CONVENTIONS

E is the energy loss and df/dE the dipole oscillator strength per unit energy. R is the Rydberg energy, a0 the Bohr radius and m the electron mass. The incident electron has wavenumber k0, momentum p0 = ħk0, speed v, Lorentz factor γ and kinetic energy T0, with E ≪ T0. Illumination is parallel, and the collection aperture accepts scattering angles from 0 to β, in radians. All scattering is single and treated in the first Born approximation at small angles, without retardation. The exponent at loss E is

r = −d ln(dσ/dE)/d ln E, and likewise s = −d ln(df/dE)/d ln E.

Where r is constant, dσ/dE = A E^−r.

PROBLEM 1. The slope of the oscillator strength

For a hydrogenic 1s electron of binding energy EB, let w = E/EB − 1. Above the edge

df/dE ∝ (1 + w)^−4 exp(−4 arctan(√w)/√w) / [1 − exp(−2π/√w)].

Find s(w) and its limits at the edge and far above it.

SOLUTION

Since E ∝ 1 + w, s = −(1 + w) d ln(df/dE)/dw. The three factors are differentiated in turn.

The power gives 4.

The exponential needs d[arctan(√w)/√w]/dw = 1/[2w(1 + w)] − arctan(√w)/(2w^(3/2)). It contributes 2/w − 2(1 + w) arctan(√w)/w^(3/2).

The denominator contributes −π(1 + w)/{w^(3/2)[exp(2π/√w) − 1]}.

Hence

s = 4 + 2/w − 2(1 + w) arctan(√w)/w^(3/2) − π(1 + w)/{w^(3/2)[exp(2π/√w) − 1]}.

At the edge, arctan(√w) = √w − w^(3/2)/3 + …. The second and third terms then sum to −2 + 2/3 = −4/3, and the last term vanishes. So s → 8/3.

Far above the edge the second and third terms vanish. There exp(2π/√w) − 1 → 2π/√w, so the last term tends to −1/2 and s → 7/2.

Result: s = 8/3 at the edge and s → 7/2 for E ≫ EB.

PROBLEM 2. The effect of the collection angle

In the dipole region

d²σ/dΩdE = [4γ²R/(E q²)] df/dE, with q² = k0²(θ² + θE²) and θE = E/(γmv²).

Assume that β lies inside this region. Find dσ/dE and r, and show that s + 1 < r < s + 3.

SOLUTION

With dΩ = 2πθ dθ, the integral of 2πθ/(θ² + θE²) from 0 to β is π ln(1 + β²/θE²). Therefore

dσ/dE = [4πγ²R/(k0²E)] (df/dE) ln(1 + β²/θE²).

Put x = β²/θE². Because θE ∝ E, dx/d ln E = −2x. The factor 1/E adds 1 to the exponent and the logarithm adds a term g:

r = s + 1 + g(x), g(x) = 2x/[(1 + x) ln(1 + x)].

To bound g, differentiate (1 + x) ln(1 + x)/x. The derivative is [x − ln(1 + x)]/x², which is positive for x > 0. So g falls steadily as x grows. Its limits are 2 for x → 0 and 0 for x → ∞, which proves the bounds.

For β ≪ θE the exponent is r = s + 3. For β ≫ θE it tends to s + 1, but only logarithmically, because g → 2/ln x. For β/θE = 1, 3 and 10, g equals 1.44, 0.782 and 0.429.

Result: r = s + 1 + g(β²/θE²).

PROBLEM 3. Collecting the Bethe ridge

Now let β exceed the ridge angle θr, at which a free electron at rest takes up the whole loss. Treat n atomic electrons as free and at rest when they are struck at the ridge. Add the dipole part, collected up to a fixed angle θc < θr. Find the exponent of the sum.

SOLUTION

A free electron at rest that receives momentum ħq gains E = ħ²q²/(2m) = R a0²q². With q = k0θ this places the ridge at θr = √(2mE)/p0.

The cross-section per free electron is dσ/dΩ = 4γ²/(a0²q⁴), and dΩ = π d(q²)/k0². Substituting q² = E/(R a0²) gives d(q²)/q⁴ = R a0² dE/E², so

dσ/dE (ridge) = 4πγ²R n/(k0²E²).

This part has exponent 2. By Problem 2 the ratio of the dipole part to the ridge part is

ρ = (E/n)(df/dE) ln(1 + θc²/θE²).

If the dipole part has local exponent rd, the sum has the weighted mean

r = (2 + ρ rd)/(1 + ρ).

For s > 1, E df/dE falls with E, and the logarithm falls as well. So ρ decreases and r approaches 2 when ρ ≪ 1.

Result: r → 2 at losses far above the edge, provided that θr stays inside the aperture. Collecting the ridge does not by itself make r = 2 close to the edge, where ρ need not be small.

PROBLEM 4. The exponent from two half-windows

A spectrum A E^−r is recorded from E1 to E2. The window is split at Em = (E1 + E2)/2, and the halves contain I1 and I2 counts, I1 being the lower half. Derive an estimate of r and its leading error from the finite window.

SOLUTION

Replace the mean intensity of each half by the intensity at the geometric mean of its end points. The halves have equal widths, so

I1/I2 ≈ (E1Em)^(−r/2)/(EmE2)^(−r/2) = (E2/E1)^(r/2).

Solving for the exponent gives the estimate

r̂ = 2 ln(I1/I2)/ln(E2/E1).

For r = 2 the replacement is an identity, since the integral of E^−2 from E1 to Em is (Em − E1)/(E1Em).

For other r let a = (E2 − E1)/(E2 + E1) and E = Em(1 + t). Up to a common factor,

I1 ∝ 1 + ra/2 + r(r + 1)a²/6 + r(r + 1)(r + 2)a³/24 + …,

and I2 follows by changing the sign of a. Then

ln(I1/I2) = ra + r(r + 2)a³/12 + …,
ln(E2/E1) = 2a + 2a³/3 + ….

Twice the first divided by the second gives

r̂ − r = r(r − 2)a²/12 + ….

Result: to this order the estimate is too high for r > 2, and the error shrinks as the square of the relative window width.

PROBLEM 5. Counting error of the extrapolated background

I1 and I2 are independent Poisson counts. The background B in a signal window E3 to E4 is extrapolated with r̂, and A is fixed by the total I = I1 + I2. Find the standard deviations of r̂ and B to first order in the fluctuations. Then find that of the signal S = G − B, where G is the independent Poisson count in the signal window.

SOLUTION

A Poisson count has variance equal to its mean, so ln I1 has variance 1/I1 to first order, and similarly for I2. With L = ln(E2/E1),

σr = (2/L) √(1/I1 + 1/I2).

Let K(a,b) be the integral of E^−r from a to b, that is, [a^(1−r) − b^(1−r)]/(r − 1). The extrapolated background is

B = I K(E3,E4)/K(E1,E2).

Differentiating ln K with respect to r gives minus the mean of ln E over the interval, weighted by E^−r. Let Λ be this mean over the signal window less that over the fitting window. Then

δB/B = δI/I − Λ δr.

The two terms are uncorrelated. Indeed δr = (2/L)(δI1/I1 − δI2/I2), so the covariance of δI/I with δr is (2/L)(1/I)(I1/I1 − I2/I2) = 0. Hence

(σB/B)² = 1/I + Λ²σr².

G is independent of I1 and I2, so

σS² = G + σB².

Result: the error of the exponent enters the background multiplied by the lever arm Λ.

PROBLEM 6. The C K tail under the N K edge of a carbon nitride film

Consider a model carbon nitride film with an assumed C K onset of EB = 285 eV and an assumed N K onset of 400 eV. Between the onsets the spectrum is taken to be the C K tail alone, with the hydrogenic df/dE of Problem 1. The beam energy is T0 = 100 keV and β = 0.010 rad. The fitting window runs from E1 = 320 eV to E2 = 390 eV, and the signal window from the N K onset to E4 = 450 eV. The counts are I1 = 60000, I2 = 39000 and G = 40000.

(a) Which regime of r applies?
(b) Find r̂, B and S with their counting errors.
(c) How much does a fixed exponent distort the background in this model?

SOLUTION

(a) The identity γmv² = mc²(γ − 1/γ) gives θE = 0.00193 rad at the window centre, Em = 355 eV. So β/θE = 5.17. The ridge angle is lowest at E1, where it is 0.0540 rad, larger than β. The aperture therefore excludes the ridge, and Problem 2 applies, with the dipole form taken to hold up to β.

At Em, Problem 1 gives s = 2.73 and Problem 2 gives g = 0.580. The local exponent is

r = s + 1 + g = 4.31.

The bounds s + 1 and s + 3 are 3.73 and 5.73.

The local exponent falls from close to s + 3 towards s + 1 as the aperture opens, but it is still visibly above s + 1 at the largest angle shown. The figure plots r against β at the fixed loss Em = 355 eV, for T0 = 100 keV and EB = 285 eV, with the dipole form taken to hold up to β throughout. The vertical lines mark θE and the collection angle of the film spectrum, where r lies between the two limits.

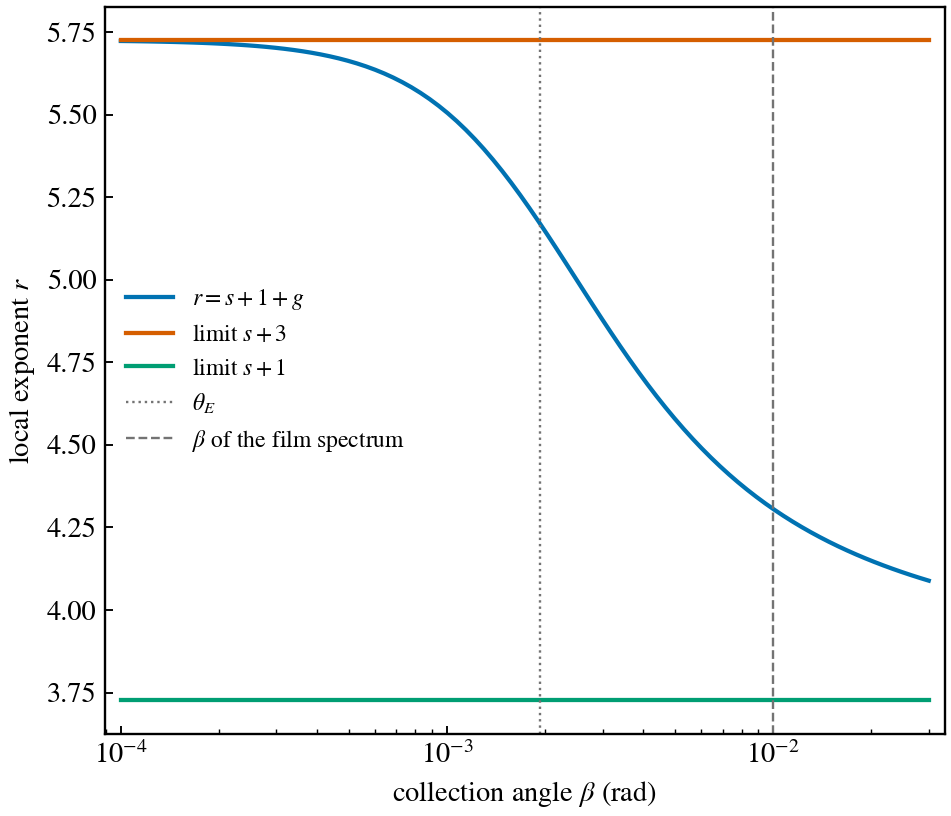

(b) The two-window estimate is

r̂ = 2 ln(I1/I2)/ln(E2/E1) = 4.36, with σr = 0.066.

The finite-window error r(r − 2)a²/12, evaluated with r̂, is 0.0083, smaller than σr. The limiting value s + 1 lies more than five σr below r̂, so the logarithmic term g cannot be dropped here.

The lever arm is Λ = 0.190. The extrapolation gives

B = 3.151 × 10⁴ counts, σB = 406 counts.

The variance σB² is 5.2 times B. The extrapolation therefore adds more variance than the Poisson noise of the background in the signal window. The N K signal is

S = G − B = 8490 counts, σS = 453 counts, S/σS = 18.7.

(c) Apply the same estimate and extrapolation to the noise-free model tail, (1/E)(df/dE) ln(1 + β²/θE²). Its two-window exponent is 4.31, which differs from r̂ by less than σr.

The local exponent of this tail is 4.25 at E1 and 4.45 at E4. The tail steepens, and extrapolation with the fixed exponent gives a background that is too high by 0.73 %. The relative counting error σB/B is 1.3 %, which is larger.

Result: in this model the C K tail has an exponent between s + 1 and s + 3. The fixed-exponent background is slightly too high, which makes the extracted N K signal too low, by less than one σB.